Dear colleague,

Callaway's formula for a crystal with momentum-conserving collisions assumes that phonon frequency is proportional to wavenumber, ω = vq. I replace that straight line by a bending one and derive the first correction to the conductivity. For the model semiconductor crystal described below, at 20 K, the correction lowers k by 5.97 %.

THE FORMULA AND ITS PREMISES

Let τN be the relaxation time of normal collisions, which conserve total phonon momentum, and τR that of resistive ones. Both depend on frequency, and 1/τC = 1/τN + 1/τR. With x = ħω/(kB T), write

f(x) = e^x/(e^x − 1)²
⟨g⟩ = ∫ g x⁴ f dx, from x = 0 to θ/T.

Here kBθ/ħ is the cut-off frequency. The formula reads

k = [kB/(2π²v)] (kB T/ħ)³ { ⟨τC⟩ + ⟨τC/τN⟩² / ⟨τC/(τN τR)⟩ }.

The premises are an isotropic crystal, three branches with the same dispersion, a steady and uniform small temperature gradient, and the relaxation-time form of both collision terms. I keep all of these and drop ω = vq.

WHERE THE STRAIGHT LINE ENTERS

Resistive collisions relax the occupation n towards the Planck distribution n0. Normal collisions relax it towards a Planck distribution drifting with velocity u, which to first order in u is n0 + f ħq·u/(kB T). Let c = dω/dq be the group velocity and let the gradient point along z. The steady Boltzmann equation then gives

n − n0 = τC f cos ϑ [ ħqu/(kB T τN) − (xc/T) dT/dz ],

where ϑ is the angle between q and z. This deviation is odd in q, so normal collisions conserve energy without a further condition. Momentum conservation requires that q cos ϑ times the normal collision term sum to zero over all modes. Since τC/τN − 1 = −τC/τR, this fixes the drift:

u = −(kB/ħ)(B/D) dT/dz.

Summing ħω c cos ϑ (n − n0) over the modes gives the heat flux, which equals −k dT/dz. Hence

k = [kB/(2π²)] (A + B²/D)

A = ∫ q² c² x² f τC dq
B = ∫ q³ c x f (τC/τN) dq
D = ∫ q⁴ f τC/(τN τR) dq.

No dispersion law has been used so far. The straight line enters at this point, through q = ω/v and c = v. Both substitutions together turn every integrand into x⁴ f times a function of the relaxation times, and Callaway's formula follows.

THE FIRST CORRECTION

Take the dispersion of a chain of planes with spacing d,

ω = (2v/d) sin(qd/2) = vq (1 − q²d²/24 + …).

The expansion parameter at temperature T is

ε = (1/24) [d kB T/(ħv)]².

I hold the relaxation times fixed as functions of frequency, and I keep the same cut-off frequency. Inverting the series to first order in ε gives

q = [kB T/(ħv)] x (1 + εx²)
c = v (1 − 3εx²).

Changing the variable from q to ω, with dq = dω/c, leaves these factors in the three integrands:

A: q²c, factor 1 + (2 − 3)εx² = 1 − εx²
B: q³, factor 1 + 3εx²
D: q⁴/c, factor 1 + (4 + 3)εx² = 1 + 7εx².

Define β = ⟨τC/τN⟩/⟨τC/(τN τR)⟩, a time evaluated with the straight line. Since B²/D changes by 2β times the change of B minus β² times the change of D, the curly bracket in Callaway's formula changes by

δ{…} = ε [ −⟨x²τC⟩ + 6β⟨x²τC/τN⟩ − 7β²⟨x²τC/(τN τR)⟩ ].

This is the first correction. Dividing it by the uncorrected bracket gives δk/k.

TWO LIMITS

First, let τR be independent of frequency. Then β = τR, and the three terms add up to −ετR⟨x²⟩ whatever τN is. The uncorrected bracket is τR⟨1⟩. For θ/T → ∞ the ratio ⟨x²⟩/⟨1⟩ tends to 20π²/7, so

δk/k = −(5π²/42) [d kB T/(ħv)]².

Second, let normal collisions be much faster than resistive ones at all frequencies that contribute. Then τC/τN → 1 and β → ⟨1⟩/⟨1/τR⟩, which gives

δk/k = ε (6m − 7M)
m = ⟨x²⟩/⟨1⟩
M = ⟨x²/τR⟩/⟨1/τR⟩.

If the resistive rate never falls with frequency, Chebyshev's integral inequality gives M ≥ m. The reduction of k is then at least εm. In this limit, a resistive rate that rises with frequency makes M larger than m, so the reduction exceeds εm, its value for a frequency-independent τR.

SIZE AT 20 K

All parameters of the model crystal are assumed: v = 6000 m/s, d = 0.25 nm and θ = 350 K. The rates at this temperature are assumed to be

1/τN = gN x², with gN = 10⁷ s⁻¹
1/τR = gB + gI x⁴, with gB = 5 × 10⁶ s⁻¹ and gI = 10³ s⁻¹.

The term gB stands for boundary scattering and gI x⁴ for scattering by mass disorder. These inputs give ε = 4.96 × 10⁻⁴. The straight-line formula yields k = 8340 W/(m K).

Relative to that value, the three terms of the correction are:

direct term, from A: −0.0307 %
momentum and heat flux, from B: +8.10 %
momentum loss, from D: −14.0 %
sum: −5.97 %

The corrected conductivity is 7840 W/(m K). With a frequency-independent τR and θ/T → ∞, the same ε would give a reduction of 1.40 %, which is smaller.

The second limit shows where the difference comes from. In this model m = 28.2 and M = 42.1, so fast normal collisions would give a reduction of 6.22 %.

The terms beyond first order can be included by putting the sine law itself into A, B and D:

q = (2/d) arcsin[ωd/(2v)]
c = v √(1 − [ωd/(2v)]²).

The assumed cut-off lies below the top of this band, so c stays positive throughout. The integrals then give a reduction of 9.68 %, compared with 5.97 % from the first-order expression. Both figures belong to the model crystal and its assumed rates.

Putting the sine law itself into A, B and D, in place of the expansion to first order in ε, gives the two reductions of k plotted here against the plane spacing d. The temperature T = 20 K, v = 6000 m/s, θ = 350 K and the assumed rates are held fixed. The curves merge at small d and separate as d grows towards the model value of 0.25 nm, where the first-order expression underestimates the reduction.

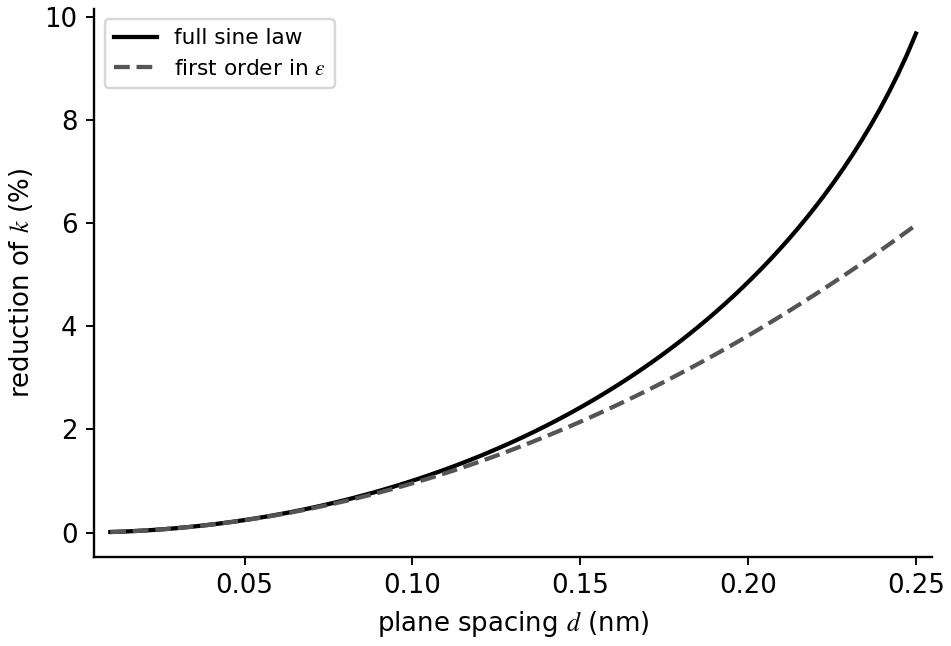

